\section*{Depletion charge of a cold inversion layer: a wrong attempt and its repair}

The attempt in steps A to D below is wrong. It gives the depletion charge of equilibrium to a sample whose gate voltage was raised after cooling, when the acceptors could no longer release their holes.

\subsection*{Premises}

\paragraph{On the sample.}
A silicon wafer, uniform in its plane, fills $0<z<L$. It holds aluminium acceptors at $N_A=5 \times 10^{15}\,\mathrm{cm^{-3}}$ and is compensated by donors at an assumed $N_D=5 \times 10^{14}\,\mathrm{cm^{-3}}$, taken to be ionised everywhere. The dopants are treated as continuous densities, and $N=N_A-N_D$. The gap $E_g=1.12$~eV (Wing 2021) and the dielectric constant $\varepsilon/\varepsilon_0=11.7$ (Ioffe Institute) are compiled room-temperature values, assumed here to hold at every temperature. The acceptor is a sharp level at an assumed $E_A=70$~meV above the valence edge, with an assumed degeneracy $g=4$ of its neutral state. Also assumed are $L=0.5$~mm and a gate oxide of thickness $50$~nm and dielectric constant $4$, with capacitance $C_{\mathrm{ox}}$ per area. All numerical results belong to this model.

\paragraph{On the ways in which charge moves.}
The inversion channel at $z=0$ exchanges electrons freely with a reservoir. The reservoir is wired to a back contact at $z=L$, so the two share one Fermi level. At the back contact this level keeps the position in the gap that it has in the neutral bulk. An acceptor changes its charge by emitting a hole to the valence band or by capturing one from it, with coefficients independent of the field. The model contains no tunnelling, hopping, illumination or capture of channel electrons.

\paragraph{On the history.}
The sample is cooled to $T=4$~K with the gate held at the flat-band voltage $V_{\mathrm{FB}}$, so that it stays neutral at every depth. The gate voltage $V_G$ is then raised until the channel holds $N_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$ electrons. The sweep and the wait after it together last $t=3600$~s. We want the net charge $-eN_d$ of the dopants per area, and the gate voltage that is needed.

\paragraph{On signs, and on band bending as a first moment.}
Units are SI, $e>0$, and $U(z)=E_c(z)-E_c(0)$ is the conduction edge measured from its surface value. Let $n(z)$ be the net number density of negative charges, including a sheet of $N_b$ per area on the back contact. Poisson's equation reads $U''=-e^2n/\varepsilon$. The field vanishes inside the back contact, so one integration, and a second one by parts, give
\begin{equation}
U'(z)=\frac{e^2}{\varepsilon}\int_z^L n(z')\,dz',\qquad
U(L)=\frac{e^2}{\varepsilon}\int_0^L z\,n(z)\,dz .
\label{eq:moment}
\end{equation}
Each charge thus contributes to the band bending in proportion to its depth. Write $N_f=N_d+N_b$ for all the negative charge behind the channel. Gauss's law gives the voltage across the oxide, and with any fixed oxide charge included in $V_{\mathrm{FB}}$,
\begin{equation}
V_G-V_{\mathrm{FB}}=\frac{U(L)}{e}+\frac{e\,(N_s+N_f)}{C_{\mathrm{ox}}} .
\label{eq:gate}
\end{equation}

\subsection*{The wrong attempt}

\paragraph{Step A. Why the bulk Fermi level lies at the acceptor level.}
Let $\mu$ be the Fermi level above the local valence edge. In equilibrium the densities of neutral acceptors, negative acceptors and nondegenerate free holes obey
\begin{equation}
\frac{N_A^0}{N_A^-}=g\,e^{(E_A-\mu)/k_BT},\qquad
p=N_v\,e^{-\mu/k_BT},
\label{eq:occ}
\end{equation}
where $N_v=2(m_vk_BT/2\pi\hbar^2)^{3/2}$, with an assumed mass $m_v=0.5\,m_e$. Neutrality requires $N_A^-=N_D+p$. For $p\ll N_D$ this means $N_A^-=N_D$ and $N_A^0=N$, so that
\begin{equation}
\mu=E_A-k_BT\ln\frac{N}{gN_D} .
\label{eq:mu}
\end{equation}
Compensation leaves the level partly filled, and a partly filled sharp level coincides with the Fermi level as $T\to0$. At the temperature of the sample $p/N_D=3.9 \times 10^{-87}$ and $E_A-\mu=0.28$~meV. The electrostatics below uses the limit $\mu=E_A$.

\paragraph{Step B. Where the energy $E_g-E_A+E_F$ comes from.}
Let $E_F$ be the Fermi energy of the channel above the conduction edge at the surface; it includes the confinement energy. At $z=0$ the conduction edge lies $E_F$ below the Fermi level of the contacts. At $z=L$ it lies $E_g-E_A$ above that level. Hence
\begin{equation}
U(L)=E_g-E_A+E_F .
\label{eq:bend}
\end{equation}

\paragraph{Step C. The depletion layer.}
After the sweep, the acceptors at every depth are filled according to the Fermi level of the contacts. Wherever the bands are bent downward, the acceptor level lies below the Fermi level, and as $T\to0$ all acceptors there are negative. The net density of negative dopant charge is then $N$ down to a depth $W$. Beyond $W$ the level is partly filled and stays at the Fermi level, so the bands are flat and $N_b=0$. With $\bar z$ the mean depth of the channel electrons, Eq.~\eqref{eq:moment} gives
\begin{equation}
U(L)=\frac{e^2}{\varepsilon}\left(N_s\bar z+\frac{NW^2}{2}\right).
\label{eq:eqmoment}
\end{equation}
The channel supplies the first term. The part of the bending left for the charge behind it is
\begin{equation}
\Delta=E_g-E_A+E_F-\frac{e^2N_s\bar z}{\varepsilon},
\label{eq:Delta}
\end{equation}
and solving for $W$ gives
\begin{equation}
W=\sqrt{\frac{2\varepsilon\Delta}{e^2N}},\qquad
N_d^{\mathrm{eq}}=NW=\frac{\sqrt{2\varepsilon\,(N_A-N_D)\,\Delta}}{e}.
\label{eq:Neq}
\end{equation}
For a channel with $e^2N_s\bar z/\varepsilon\ll E_g-E_A$, the energy $\Delta$ reduces to $E_g-E_A+E_F$.

\paragraph{Step D. The missing relations for $E_F$ and $\bar z$.}
Take the effective-mass Hartree approximation, an infinite barrier at $z=0$, and one occupied subband with two valleys and two spin states. The assumed masses are $m_z=0.9\,m_e$ normal to the surface and $m_t=0.2\,m_e$ along it. The charge behind the channel is taken to lie at depths much greater than $\bar z$, so that it acts through the uniform field $eN_f/\varepsilon$. Use the trial function $\psi=(b^3/2)^{1/2}z\,e^{-bz/2}$, for which $\bar z=3/b$ and the kinetic energy is $9\hbar^2/(8m_z\bar z^2)$.

The fraction of the electrons deeper than $z$ is $Q=e^{-bz}(1+bz+b^2z^2/2)$. By Eq.~\eqref{eq:moment} their own potential energy is $(e^2N_s/\varepsilon)\int_0^zQ\,dz'$. Integration by parts turns its mean into $(e^2N_s/\varepsilon)\int_0^\infty Q^2dz=11e^2N_s\bar z/(16\varepsilon)$. The energy per electron counts this mutual repulsion by half, and its part that depends on $\bar z$ is
\begin{equation}
\frac{9\hbar^2}{8m_z\bar z^2}+\frac{e^2\bar z}{\varepsilon}\left(N_f+\frac{11}{32}N_s\right).
\end{equation}
The minimum lies at
\begin{equation}
\bar z=\left[\frac{9\varepsilon\hbar^2}{4m_ze^2\,(N_f+11N_s/32)}\right]^{1/3},
\label{eq:zbar}
\end{equation}
where the kinetic term is half the electrostatic one. The subband energy counts the repulsion in full. Adding the energy needed to fill a density of states $2m_t/(\pi\hbar^2)$ gives
\begin{equation}
E_F=\frac{e^2\bar z}{\varepsilon}\left(\frac32N_f+\frac{55}{64}N_s\right)+\frac{\pi\hbar^2N_s}{2m_t}.
\label{eq:EF}
\end{equation}

\paragraph{The wrong answer.}
Solving Eqs.~\eqref{eq:Delta}, \eqref{eq:Neq}, \eqref{eq:zbar} and \eqref{eq:EF} together with $N_f=N_d^{\mathrm{eq}}$ gives $E_F=33.7$~meV and $e^2N_s\bar z/\varepsilon=15.2$~meV. Then $\Delta=1.069$~eV and $W=554$~nm, which is more than a hundred times $\bar z$. With Eq.~\eqref{eq:gate} the attempt concludes
\begin{equation}
N_d=2.49 \times 10^{11}\,\mathrm{cm^{-2}},\qquad
V_G-V_{\mathrm{FB}}=2.33\,\mathrm{V}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

\paragraph{On counting the holes.}
Before the sweep every layer of the wafer was neutral, with $N$ holes per volume bound to acceptors. Equation~\eqref{eq:wrong} therefore claims that $2.49 \times 10^{11}$ holes per square centimetre have left their acceptors during the time $t$. This claim can be checked against the rate of emission. With an emission time $\tau$ and a capture coefficient $c_p$,
\begin{equation}
\frac{\partial N_A^0}{\partial t}=-\frac{N_A^0}{\tau}+c_p\,p\,N_A^- .
\label{eq:rate}
\end{equation}
By detailed balance the right side vanishes for the equilibrium densities of Eq.~\eqref{eq:occ}. The Fermi level cancels from that condition, leaving
\begin{equation}
\frac1\tau=\frac{c_pN_v}{g}\,e^{-E_A/k_BT}.
\label{eq:tau}
\end{equation}
Take an assumed $c_p=10^{-6}\,\mathrm{cm^3/s}$, independent of temperature. With $E_A/k_BT=203$, the emission time is $\tau=4.6 \times 10^{78}$~s.

\paragraph{On a bound that needs no transport theory.}
The wafer has at most $N_AL$ neutral acceptors per area, and each emits at the rate $1/\tau$. Capture puts holes back and cannot increase $N_d$. Integrating Eq.~\eqref{eq:rate} over depth and time, starting from $N_d=0$, therefore gives
\begin{equation}
N_d(t)\le\frac{N_AL\,t}{\tau}=2.0 \times 10^{-61}\,\mathrm{cm^{-2}} .
\label{eq:bound}
\end{equation}
The bound holds whatever the mobility of the holes and whatever the shape of the sweep. The attempt exceeds it by a factor of $1.3 \times 10^{72}$. This is the symptom: the answer needs more ionisations than the whole wafer can supply in the time allowed.

The rate in Eq.~\eqref{eq:tau} rises monotonically with temperature. The bound reaches the charge of Eq.~\eqref{eq:wrong} at $T^*=20.6$~K, so below $T^*$ that charge cannot be built up from flat band within the time $t$.

\subsection*{The faulty line}

\paragraph{On the first sentence of step C.}
The fault is the statement that, after the sweep, the acceptors at every depth are filled according to the Fermi level of the contacts. Equation~\eqref{eq:occ} describes a stationary solution of Eq.~\eqref{eq:rate}, and the sweep gives the acceptors no time to reach it. The fastest ionisation occurs when the field removes every emitted hole, so that $p=0$. Then $N_A^0=Ne^{-t/\tau}$, and the net density of negative dopant charge is $Nf$ with $f=1-e^{-t/\tau}$. Since $\tau\to\infty$ as $T\to0$,
\begin{equation}
\lim_{T\to0}\,\lim_{t\to\infty}f=1,\qquad
\lim_{t\to\infty}\,\lim_{T\to0}f=0 .
\label{eq:limits}
\end{equation}
Equilibrium at $T$ near zero means the first order of limits. Cooling first and sweeping afterwards corresponds to the second.

\paragraph{On what survives.}
Step A describes the neutral wafer, whose acceptor occupation need not change in the cold. Step B uses the Fermi level of the two contacts, which the wire keeps common whatever the acceptors do. Step D needs the channel to be in equilibrium with its reservoir and holds for a general $N_f$. Equations~\eqref{eq:moment} and \eqref{eq:gate} are electrostatics and hold for any distribution of charge. What has to be replaced is the charge profile in Eq.~\eqref{eq:eqmoment}, together with the conclusion $N_b=0$ drawn from the same sentence.

\subsection*{The mended derivation}

\paragraph{On the depletion charge as an initial condition.}
Suppose that cooling has left a depleted layer of width $w$, with neutral material behind it. The count of emissions that led to Eq.~\eqref{eq:bound} limits any later growth of its charge, and we set that growth to zero. Throughout the cold sweep
\begin{equation}
N_d=Nw ,
\label{eq:frozen}
\end{equation}
with $w$ fixed by the history. The material behind the layer now acts as an uncharged dielectric and can sustain a field.

\paragraph{On where the field lines end.}
The contacts still impose the bending of Eq.~\eqref{eq:bend}. Whatever part of it the channel and the frozen layer do not supply has to come from charge on the back contact. Equation~\eqref{eq:moment} becomes
\begin{equation}
\Delta=\frac{e^2}{\varepsilon}\left(\frac{Nw^2}{2}+N_bL\right),
\label{eq:mendmoment}
\end{equation}
with $\Delta$ defined by Eq.~\eqref{eq:Delta} as before. Keep $W$ as an abbreviation for $(2\varepsilon\Delta/e^2N)^{1/2}$, evaluated with the $\Delta$ of the frozen state. Then
\begin{equation}
N_b=\frac{N\,(W^2-w^2)}{2L},\qquad
N_f=Nw+\frac{N\,(W^2-w^2)}{2L}.
\label{eq:mended}
\end{equation}
Together with Eqs.~\eqref{eq:Delta}, \eqref{eq:zbar} and \eqref{eq:EF}, this determines the state after the sweep. For $w=W$ the back contact is uncharged and Eq.~\eqref{eq:Neq} is recovered. For $w<W$ the field $eN_b/\varepsilon$ in the neutral material points toward the back contact, which is the direction in which holes would have to move to widen the layer.

\paragraph{On cooling at flat band.}
The history of this sample gives $w=0$, so that
\begin{equation}
N_d=0,\qquad N_f=N_b=\frac{\varepsilon\Delta}{e^2L}.
\label{eq:flat}
\end{equation}
The channel and the back contact form a parallel-plate capacitor, and the doping has dropped out of the result. The joint solution is $\Delta=1.049$~eV and $N_b=1.36 \times 10^{8}\,\mathrm{cm^{-2}}$. The channel's own charge raises the conduction edge behind it by $e^2N_s\bar z/\varepsilon=22.8$~meV. This exceeds $E_F=21.4$~meV, so the occupied states remain bound to the surface without a depletion layer. Equation~\eqref{eq:gate} now gives $V_G-V_{\mathrm{FB}}=1.75$~V.

\subsection*{The size of the error}

\paragraph{On the two states at equal electron density.}
Both columns refer to $N_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$. The field at the surface, on the silicon side, is $e(N_s+N_f)/\varepsilon$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Attempt (wrong) & Mended \\
\hline
$N_d$ ($\mathrm{cm^{-2}}$) & $2.49 \times 10^{11}$ & $0$ \\
$N_f$ ($\mathrm{cm^{-2}}$) & $2.49 \times 10^{11}$ & $1.36 \times 10^{8}$ \\
Field behind the channel (V/cm) & $3.86 \times 10^{4}$ & $21.0$ \\
Field at the surface (V/cm) & $8.50 \times 10^{4}$ & $4.64 \times 10^{4}$ \\
$\bar z$ (nm) & $3.27$ & $4.92$ \\
$E_F$ (meV) & $33.7$ & $21.4$ \\
$V_G-V_{\mathrm{FB}}$ (V) & $2.33$ & $1.75$ \\
\hline
\end{tabular}
\end{center}

\paragraph{On the confinement.}
The whole of the depletion charge in Eq.~\eqref{eq:wrong} is spurious. Label the equilibrium and frozen solutions by eq and fr. Equations~\eqref{eq:Neq} and \eqref{eq:flat} show that the attempt overstates the field behind the channel by the factor
\begin{equation}
\frac{N_d^{\mathrm{eq}}}{N_b}=\frac{2L}{W^{\mathrm{eq}}}\,\frac{\Delta^{\mathrm{eq}}}{\Delta^{\mathrm{fr}}}=1840.
\end{equation}
The first fraction on the right is the ratio of two depths: the bending is produced by charge at depth $L$ in the frozen state, and by charge at mean depth $W/2$ in equilibrium. The surface field contains the same $N_s$ in both states and is overstated by a factor of $1.83$. The attempt accordingly places the electrons too close to the oxide, with $\bar z$ too small by $34$ per cent.

A plateau near 22.8 meV, just above $E_F^{\mathrm{fr}}$, marks the frozen state in the plot of the conduction edge $U(z)$, drawn on logarithmic axes from Eq.~\eqref{eq:moment} for both states at $N_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$. The equilibrium edge completes its rise at $W^{\mathrm{eq}}=554$ nm, a depth at which the frozen edge has barely left this plateau. The weak field of the back contact needs the whole wafer, $L=0.5$ mm, to bring the frozen edge to nearly the same height.

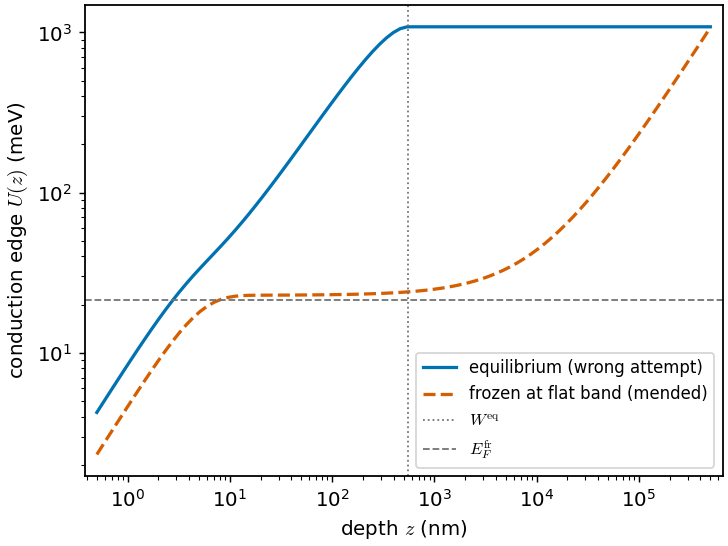

\paragraph{On the gate voltage.}
Subtracting Eq.~\eqref{eq:gate} for the two states gives
\begin{equation}
\delta V_G=\frac{e\,(N_d^{\mathrm{eq}}-N_b)}{C_{\mathrm{ox}}}+\frac{E_F^{\mathrm{eq}}-E_F^{\mathrm{fr}}}{e}=0.576\,\mathrm{V},
\end{equation}
of which the oxide term is $0.564$~V. If the gate is set to the voltage of Eq.~\eqref{eq:wrong}, the channel takes up the charge that the acceptors fail to supply. Solving Eqs.~\eqref{eq:gate} and \eqref{eq:flat} for the density at that voltage, with the channel relations of step D, gives $N_s=5.50 \times 10^{11}\,\mathrm{cm^{-2}}$. This is $83$ per cent above the intended value.

\paragraph{On a sample frozen in inversion.}
The error depends on the state from which the cold sweep starts. Suppose instead that the layer is frozen with $w=W^{\mathrm{eq}}$ at the density $N_s$, and that a cold sweep then doubles this density. The equilibrium value of $\Delta$ changes by $1.5$~meV. Equation~\eqref{eq:Neq} at the new density then differs from the frozen depletion charge by $0.073$ per cent. The acceptors are as immobile as before, but this sweep asks for a change of less than one per cent in their charge, whereas the sweep from flat band asks for all of it.

\paragraph{On the range of the two results.}
Both results rest on $0<N_D<N_A$, the limit $T\to0$ in the occupations, and a common Fermi level of channel and back contact. Equation~\eqref{eq:Neq} requires in addition that $W<L$ and that the acceptors have come to equilibrium with that Fermi level. Equations~\eqref{eq:frozen} and \eqref{eq:mended} rest instead on $w<L$ and on setting to zero the number of holes emitted per area during the time $t$, which is at most $N_ALt/\tau$. They take the width $w$ from the history of the sample.